# Gas slip and the pressure dependence of the bonding-front speed

**Result.** Two wafers close over a gas film. Let $G$ be the driving energy per bonded area, $H$ the effective gap, and $\lambda$ the mean free path at the ambient pressure $p$. With first-order slip at both walls, fixed $G$ and fixed gap profile,

$$V=V_0\left(1+\frac{6\lambda}{H}\right),\qquad V_0=\frac{GH}{12\mu L},$$

to first order in $\lambda/H$ and for an excess gas pressure small against $p$. Section 7 removes the second condition for a uniform gap.

## 1. Premises and conventions

- The front is straight and moves along $+x$ with constant speed $V$. The bonded side is $\xi<0$, with $\xi=x-Vt$.
- The gap $h(\xi)$ is a given profile on $0<\xi<\ell$ and translates unchanged. At $\xi=0$ it closes from $h(0)>0$ to zero in a step. Gas does not enter the bonded side.
- The gas pressure is $P(\xi)$. At $\xi=\ell$ it equals the ambient pressure $p$, which also acts on the outer wafer faces.
- The film is thin and its slope small, so $P$ does not vary across the gap. Gas inertia and wafer inertia are dropped.
- Temperature $T$ is uniform. The walls do not move along $x$ and scatter molecules diffusely.
- The mean free path is small against the gap, so slip is kept to first order.
- $G$ is the adhesion energy released per bonded area, less any elastic energy left behind the front and any loss outside the gas. $G$ and $h(\xi)$ do not depend on $p$.
- The gas is ideal, with molecular mass $m$, number density $n$, mass density $\rho=mn$ and mean speed $\bar c=\sqrt{8k_BT/(\pi m)}$. As a hard-sphere model of diameter $d$ it obeys

$$\lambda=\frac{1}{\sqrt2\,\pi d^2n},\qquad \mu=\tfrac12\rho\bar c\lambda .$$

## 2. How $\lambda$ and $\mu$ depend on pressure

Insert $n=p/(k_BT)$ in the first relation, and $\rho=mn$ in the second:

$$\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p},\qquad \mu=\frac{m\bar c}{2\sqrt2\,\pi d^2}.$$

The density cancels from $\mu$. At fixed $T$, therefore, $\lambda\propto1/p$ while $\mu$ is independent of $p$.

## 3. Slip at a wall

Let the gas lie above a wall at $z=0$, with shear rate $\dot\gamma=\partial u/\partial z$ and gas velocity $u_s$ at the wall.

In the bulk, the molecules crossing a plane downward and those crossing upward each supply half of the viscous stress $\mu\dot\gamma$. Maxwell's assumption is that the molecules arriving at the wall still carry this half. They also carry the mean momentum $mu_s$ each, at the one-sided flux $\tfrac14n\bar c$.

Diffusely scattered molecules leave with zero mean tangential momentum. The stress on the wall is thus

$$\mu\dot\gamma=\tfrac12\mu\dot\gamma+\tfrac14\rho\bar c\,u_s .$$

Solve for $u_s$ and use $\mu=\tfrac12\rho\bar c\lambda$:

$$u_s=\frac{2\mu}{\rho\bar c}\,\dot\gamma=\lambda\dot\gamma .$$

The slip length equals $\lambda$ under these premises.

## 4. Flow through the gap

Write $g=-dP/dx$. The thin-film momentum balance and the two wall conditions are

$$\mu\frac{\partial^2u}{\partial z^2}=-g,\qquad u(0)=\lambda u'(0),\qquad u(h)=-\lambda u'(h).$$

The minus sign at the upper wall appears because its normal into the gas points along $-z$.

Integrate twice: $u=-gz^2/(2\mu)+Az+B$. The lower wall gives $B=\lambda A$. The upper wall gives

$$A(h+2\lambda)=\frac{gh}{2\mu}(h+2\lambda)\quad\Rightarrow\quad A=\frac{gh}{2\mu}.$$

Hence

$$u(z)=\frac{g}{2\mu}\left[z(h-z)+\lambda h\right].$$

Since $\int_0^hz(h-z)\,dz=h^3/6$, the volume flow per unit width is

$$q=\int_0^hu\,dz=\frac{g}{2\mu}\left(\frac{h^3}{6}+\lambda h^2\right)=\frac{gh^3}{12\mu}\left(1+\frac{6\lambda}{h}\right).$$

**Power check.** The power $gq$ supplied per area of film splits into shear in the gas and friction at the two slipping walls:

$$\int_0^h\mu\left(\frac{\partial u}{\partial z}\right)^2dz+2\mu\lambda\left(\frac{gh}{2\mu}\right)^2=\frac{g^2h^3}{12\mu}+\frac{\lambda g^2h^2}{2\mu}=gq .$$

## 5. Mass and energy balances

**Mass.** Conservation of gas reads

$$\frac{\partial(\rho h)}{\partial t}+\frac{\partial(\rho q)}{\partial x}=0 .$$

For fields that depend on $\xi$ alone, $\partial/\partial t=-V\,d/d\xi$. One integration gives $\rho(q-Vh)=\text{const}$. This constant is the mass flux relative to the front. It vanishes because no gas passes into the bonded side. Thus

$$q=Vh,$$

whether or not the density varies along the film. Combining this with Section 4,

$$-\frac{dP}{d\xi}=\frac{12\mu V}{h(h+6\lambda)} .$$

**Energy.** The wafers work against the excess pressure $P-p$, because $p$ acts on their outer faces. The closing rate is $-\partial h/\partial t=V\,dh/d\xi$. Including the step at $\xi=0$, the power per unit front length is

$$W=V\left[(P(0)-p)\,h(0)+\int_0^\ell(P-p)\frac{dh}{d\xi}\,d\xi\right].$$

Integrate by parts. The boundary term at $\ell$ vanishes because $P(\ell)=p$, and the one at $0$ cancels the step term:

$$W=V\int_0^\ell h\left(-\frac{dP}{d\xi}\right)d\xi .$$

The translating profile keeps its elastic energy constant. The driving power $GV$ therefore equals $W$, and

$$G=\int_0^\ell h\left(-\frac{dP}{d\xi}\right)d\xi .$$

## 6. Speed and effective gap

Take $P-p\ll p$ first, so that $\lambda$ has its ambient value throughout. Insert the pressure gradient in the energy balance:

$$G=12\mu V\,J(\lambda),\qquad J(\lambda)=\int_0^\ell\frac{d\xi}{h+6\lambda} .$$

Without slip, $V_0=G/(12\mu J(0))$. At the same $G$ and profile,

$$\frac{V}{V_0}=\frac{J(0)}{J(\lambda)} .$$

Expand the integrand to first order in $\lambda$:

$$J(\lambda)=\int_0^\ell\frac{d\xi}{h}-6\lambda\int_0^\ell\frac{d\xi}{h^2}+O(\lambda^2).$$

Define the effective gap and effective length by

$$H=\frac{\int_0^\ell d\xi/h}{\int_0^\ell d\xi/h^2},\qquad L=H\int_0^\ell\frac{d\xi}{h} .$$

Then $J(0)=L/H$, and

$$\boxed{V=\frac{GH}{12\mu L}\left(1+\frac{6\lambda}{H}\right)+O(\lambda^2)}$$

**Uniform gap.** For $h=H$ the definitions return the gap itself and $L=\ell$. Then $J(\lambda)=L/(H+6\lambda)$, and the $O(\lambda^2)$ term vanishes within the first-order slip model.

**Varying gap.** Let $\langle\cdot\rangle$ be the average with weight proportional to $1/h$. Then $\langle1/h\rangle=1/H$ and

$$\frac{J(\lambda)}{J(0)}=\left\langle\frac{1}{1+6\lambda/h}\right\rangle\ge\frac{1}{1+6\lambda/H}$$

by Jensen's inequality, since $1/(1+y)$ is convex for $y\ge0$. The factor $1+6\lambda/H$ is thus an upper bound on $V/V_0$ for a varying gap.

**Pressure dependence.** Section 2 turns the slip term into a ratio of pressures:

$$V(p)=V_0\left(1+\frac{p_*}{p}\right),\qquad p_*=\frac{6\lambda p}{H}=\frac{6k_BT}{\sqrt2\,\pi d^2H} .$$

Neither $V_0$ nor $p_*$ depends on $p$. The relative sensitivity is

$$-\frac{d\ln V}{d\ln p}=\frac{p_*}{p+p_*} .$$

It tends to zero for $p\gg p_*$, where $V$ is flat and approaches $V_0$. Pumping down raises $V$. At $p=p_*$ the ratio $\lambda/H$ is $1/6$, so the premise $\lambda\ll H$ requires $p\gg p_*/6$.

## 7. Finite excess pressure in a uniform gap

At fixed $G$ the excess pressure need not stay small against $p$ during pumping. For $h=H$ the energy balance gives the pressure drop directly:

$$G=H\,\Delta P,\qquad \Delta P=P(0)-p=\frac GH .$$

The local mean free path is $\lambda p/P$, by Section 2. The relation $q=Vh$ still holds, so

$$-\left(1+\frac{6\lambda p}{HP}\right)\frac{dP}{d\xi}=\frac{12\mu V}{H^2} .$$

Integrate from $\xi=0$ to $L$:

$$\Delta P+\frac{6\lambda p}{H}\ln\left(1+\frac{\Delta P}{p}\right)=\frac{12\mu VL}{H^2} .$$

With $s=\Delta P/p=G/(Hp)$ this becomes

$$V=V_0\left[1+\frac{6\lambda}{H}\,\frac{\ln(1+s)}{s}\right].$$

As $s\to0$ the last fraction tends to 1 and the boxed result returns. For $s>0$ it is below 1: the gas near the front is compressed and its mean free path is shorter, which reduces the slip gain.

In terms of pressure,

$$V(p)=V_0\left[1+\frac{p_*}{\Delta P}\ln\left(1+\frac{\Delta P}{p}\right)\right],\qquad \frac{dV}{dp}=-\frac{V_0\,p_*}{p\,(p+\Delta P)} .$$

The derivative is negative and falls as $1/p^2$ for $p\gg\Delta P$. The speed remains flat at high pressure and rises on pumping down.

## 8. Illustration: silicon pair in argon

**Inputs.** The ambient pressure is 0.2 bar, the temperature 300 K and the uniform gap 20 µm. The process gas is modelled by hard spheres with the argon mass of 39.95 amu and an assumed diameter of 0.36 nm. The driving energy is an assumed 0.05 J/m², and the closing zone has an assumed length $L$ of 50 mm. With $G$, $H$ and $L$ prescribed, no elastic constant of silicon enters $V$. The results below belong to this model.

**Gas.** Section 2 gives

- $\lambda$ = 360 nm,
- $\mu$ = 2.30 × 10⁻⁵ Pa s,
- $\lambda/H$ = 0.0180, which is below $1/50$.

**Speed.** The steps are:

| Quantity | Value |
|---|---|
| $V_0$, without slip | 72.6 mm/s |
| $1+6\lambda/H$ | 1.108 |
| $\Delta P=G/H$ | 0.0250 bar |
| $s=\Delta P/p$ | 0.125 |
| Slip factor with finite $s$ | 1.102 |
| $V$, with finite $s$ | 79.9 mm/s |

The small-excess formula gives a slip gain of 10.8 %. The finite pressure drop reduces it to 10.2 %.

**Pumping down.** The slip pressure scale is $p_*$ = 0.0216 bar. At 1 bar, with the same $G$, $H$, $L$ and $T$, the finite-excess slip factor is 1.021. Going from 1 bar to 0.2 bar therefore multiplies the model's front speed by 1.079.

The two slip curves separate as the pressure falls, with the finite-excess speed below the small-excess one. They show $V$ against the ambient pressure $p$ for the same argon model, with $T$ = 300 K, $H$ = 20 µm, $G$ = 0.05 J/m² and $L$ = 50 mm held fixed. Toward high pressure both approach the level $V_0$ without slip.

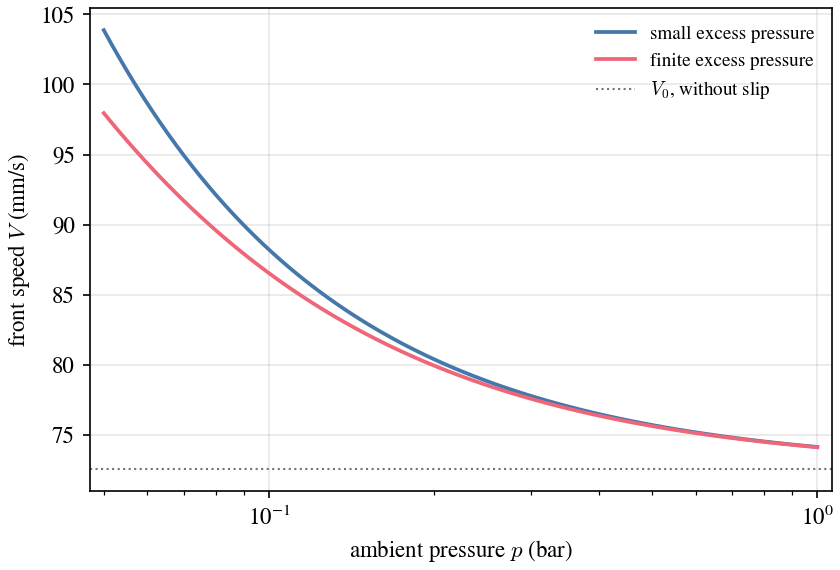

